\section*{Series permittivity of a laminate with mixed interfaces}

An insulating laminate grown by atomic layer deposition repeats a Ta$_2$O$_5$ layer (A) and an Al$_2$O$_3$ layer (B). Their nominal thicknesses $d_A$ and $d_B$ are the cycle numbers times the growth per cycle of each oxide. At every boundary a mixed layer (I) of thickness $w$ replaces $w/2$ of A and $w/2$ of B, so the total thickness is unchanged.

Measure one period from the middle of an A layer to the middle of the next. It has the thickness $P=d_A+d_B$ and contains two boundaries. The film starts and ends with half an A layer, so it consists of whole periods of this kind.

\textbf{Predict:} how much pure A and pure B is left in one period?

Each layer loses $w/2$ at both of its faces. With $w\le d_A$ and $w\le d_B$, the thicknesses are
\begin{equation}
t_A=d_A-w,\qquad t_B=d_B-w,\qquad t_I=2w,\qquad t_A+t_B+t_I=P .
\label{eq:thick}
\end{equation}

The layers are planar and laterally uniform, with a static field normal to them. Each has a linear, isotropic and uniform relative permittivity, and there is no free charge inside the film or at its internal boundaries.

The model laminate has $d_A=4$ nm and $d_B=6$ nm. Its other parameters are assumed: $w=0.4$ nm, $\varepsilon_A=26$, $\varepsilon_B=8$ and $\varepsilon_I=14$. All numerical results below belong to this model.

\subsection*{Wrong attempt: do not use this result}

The attempt weights each permittivity by its share of the thickness:
\begin{equation}
\varepsilon_{\mathrm{wrong}}
=\frac{t_A\varepsilon_A+t_B\varepsilon_B+t_I\varepsilon_I}{P}
=15.0.
\label{eq:wrong}
\end{equation}

With the layer fractions $f_A=d_A/P$ and $f_B=d_B/P$, the same line reads
\begin{equation}
\varepsilon_{\mathrm{wrong}}
=f_A\varepsilon_A+f_B\varepsilon_B
+\frac{w}{P}\left(2\varepsilon_I-\varepsilon_A-\varepsilon_B\right).
\label{eq:wrongtrend}
\end{equation}

The bracket equals $-6$. The attempt therefore concludes that a shorter period lowers the permittivity. Both the value and this conclusion are wrong.

\subsection*{The symptom}

Put a free charge of $0.06$ elementary charges per square nanometre on one electrode and the opposite charge on the other. Call the magnitude of this charge per area $\sigma$, and count a voltage drop as positive along the field.

\textbf{Predict:} can the B layer alone take more voltage than the whole period?

It cannot. The field points the same way in every layer, so all the drops are positive and a part is smaller than the whole. The wrong permittivity gives for the whole period
\begin{equation}
V_{\mathrm{wrong}}=\frac{\sigma P}{\varepsilon_0\varepsilon_{\mathrm{wrong}}}
=0.726\ \mathrm{V},
\end{equation}
whereas Gauss's law gives for the pure B layer alone
\begin{equation}
V_B=\frac{\sigma t_B}{\varepsilon_0\varepsilon_B}
=0.760\ \mathrm{V}.
\end{equation}

The part exceeds the whole. This contradiction rules out the value in (\ref{eq:wrong}).

\subsection*{The faulty line}

The thicknesses in (\ref{eq:thick}) are sound. The fault is the average in (\ref{eq:wrong}).

\textbf{Predict:} which quantity would have to be equal in all layers for that average to hold?

It would be the electric field $E$. With a common $E$, the thickness average of the displacement is
\begin{equation}
\frac{1}{P}\sum_j t_j\,\varepsilon_0\varepsilon_jE
=\varepsilon_0E\,\frac{\sum_j t_j\varepsilon_j}{P},
\qquad j=A,B,I .
\end{equation}
This describes a field along the layers, where the tangential field is continuous across each boundary. For a field normal to the layers, a common $E$ would make the displacement jump wherever the permittivity changes. Such a jump requires free charge at the boundary, which the premises exclude.

\subsection*{The mended derivation}

\textbf{Predict:} if $E$ is not shared, what is?

The normal displacement is shared. By Gauss's law it equals $\sigma$ in every layer, so
\begin{equation}
E_j=\frac{\sigma}{\varepsilon_0\varepsilon_j}.
\end{equation}

The voltage across one period is the sum of the drops $E_jt_j$:
\begin{equation}
V=\frac{\sigma}{\varepsilon_0}
\left(\frac{d_A-w}{\varepsilon_A}+\frac{d_B-w}{\varepsilon_B}
+\frac{2w}{\varepsilon_I}\right).
\label{eq:sum}
\end{equation}

Define the effective permittivity by a uniform film of the same thickness that has the same voltage at the same charge:
\begin{equation}
V=\frac{\sigma P}{\varepsilon_0\varepsilon_{\mathrm{eff}}}.
\label{eq:def}
\end{equation}

\textbf{Predict:} equate the two voltages and collect the terms in $w$. Which signs appear?

The mixed layers add $2w/\varepsilon_I$, and the material they replace removes $w/\varepsilon_A$ and $w/\varepsilon_B$:
\begin{equation}
\frac{d_A+d_B}{\varepsilon_{\mathrm{eff}}}
=\frac{d_A}{\varepsilon_A}+\frac{d_B}{\varepsilon_B}
+w\left(\frac{2}{\varepsilon_I}-\frac{1}{\varepsilon_A}
-\frac{1}{\varepsilon_B}\right).
\label{eq:result}
\end{equation}

Every period has the same voltage and the same thickness, so a film of any whole number of periods has this same $\varepsilon_{\mathrm{eff}}$. Division by $P$ gives
\begin{equation}
\frac{1}{\varepsilon_{\mathrm{eff}}}
=\frac{f_A}{\varepsilon_A}+\frac{f_B}{\varepsilon_B}
+\frac{w}{P}\left(\frac{2}{\varepsilon_I}-\frac{1}{\varepsilon_A}
-\frac{1}{\varepsilon_B}\right).
\label{eq:linear}
\end{equation}

At fixed layer fractions, mixed-layer thickness and permittivities, $1/\varepsilon_{\mathrm{eff}}$ is linear in $1/P$. The line applies as long as $w\le f_AP$ and $w\le f_BP$.

\subsection*{The size of the error}

For the model laminate, (\ref{eq:result}) gives $\varepsilon_{\mathrm{eff}}=11.2$ in place of $15.0$. The voltage across one period is $0.972$ V, which now exceeds the drop across the B layer. The wrong permittivity is too high by $34.0$\,\%.

\textbf{Predict:} could direct averaging ever give too low a value?

Write $\phi_j=t_j/P$, so that the $\phi_j$ add up to 1. Multiplying the direct average by the average reciprocal and subtracting 1 leaves a sum over pairs:
\begin{equation}
\frac{\varepsilon_{\mathrm{wrong}}}{\varepsilon_{\mathrm{eff}}}-1
=\sum_{i<j}\phi_i\phi_j\,
\frac{(\varepsilon_i-\varepsilon_j)^2}{\varepsilon_i\varepsilon_j}.
\label{eq:error}
\end{equation}

For positive permittivities no term is negative, so the direct average is never too low. It is correct if all layers present have the same permittivity. In the model, the pair A and B contributes $31.4$ percentage points of the error, and the two pairs with the mixed layer contribute the remaining $2.58$.

The slip also reverses the trend. Halve the period at fixed layer fractions and fixed $w$:

\begin{center}
\begin{tabular}{ccc}
$P$ (nm) & $\varepsilon_{\mathrm{eff}}$, correct & $\varepsilon_{\mathrm{wrong}}$ \\
\hline
$10$ & $11.17$ & $14.96$ \\
$5$ & $11.27$ & $14.72$
\end{tabular}
\end{center}

The correct permittivity rises and the wrong one falls.

The two curves approach each other as the period shrinks, but the wrong one stays above the correct one throughout. They show $\varepsilon_{\mathrm{wrong}}$ and $\varepsilon_{\mathrm{eff}}$ against $P$ at fixed $f_A=0.4$, $f_B=0.6$, $w=0.4$ nm, $\varepsilon_A=26$, $\varepsilon_B=8$ and $\varepsilon_I=14$. At the left end, $P=w/f_A=1$ nm, no pure A is left.

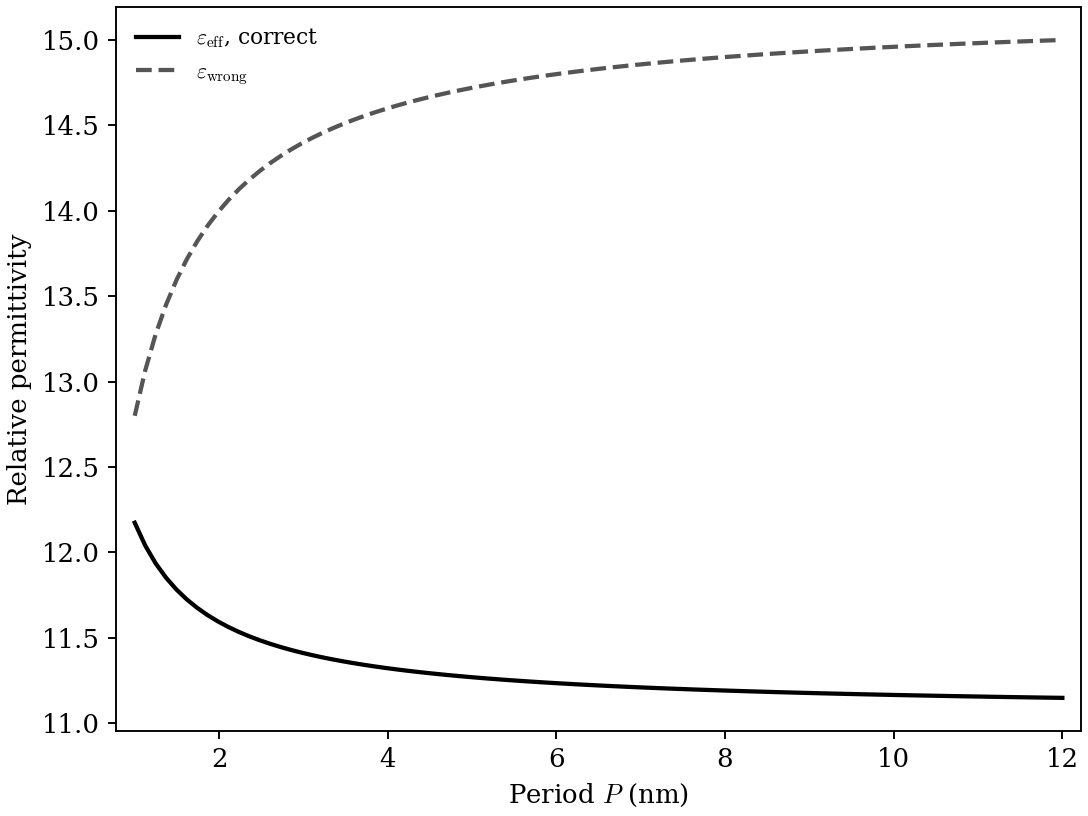

\textbf{Last prediction:} for which $\varepsilon_I$ does the period have no effect on $\varepsilon_{\mathrm{eff}}$?

Set the bracket in (\ref{eq:linear}) to zero:
\begin{equation}
\varepsilon_I^{*}=\frac{2\varepsilon_A\varepsilon_B}{\varepsilon_A+\varepsilon_B}
=12.2.
\end{equation}

A mixed layer with a permittivity above $\varepsilon_I^{*}$ makes $\varepsilon_{\mathrm{eff}}$ rise as the period shrinks, and one below it makes $\varepsilon_{\mathrm{eff}}$ fall. The wrong formula (\ref{eq:wrongtrend}) puts this threshold at $(\varepsilon_A+\varepsilon_B)/2=17$. The assumed $\varepsilon_I=14$ lies between the two thresholds, which is why the two columns of the table move in opposite directions.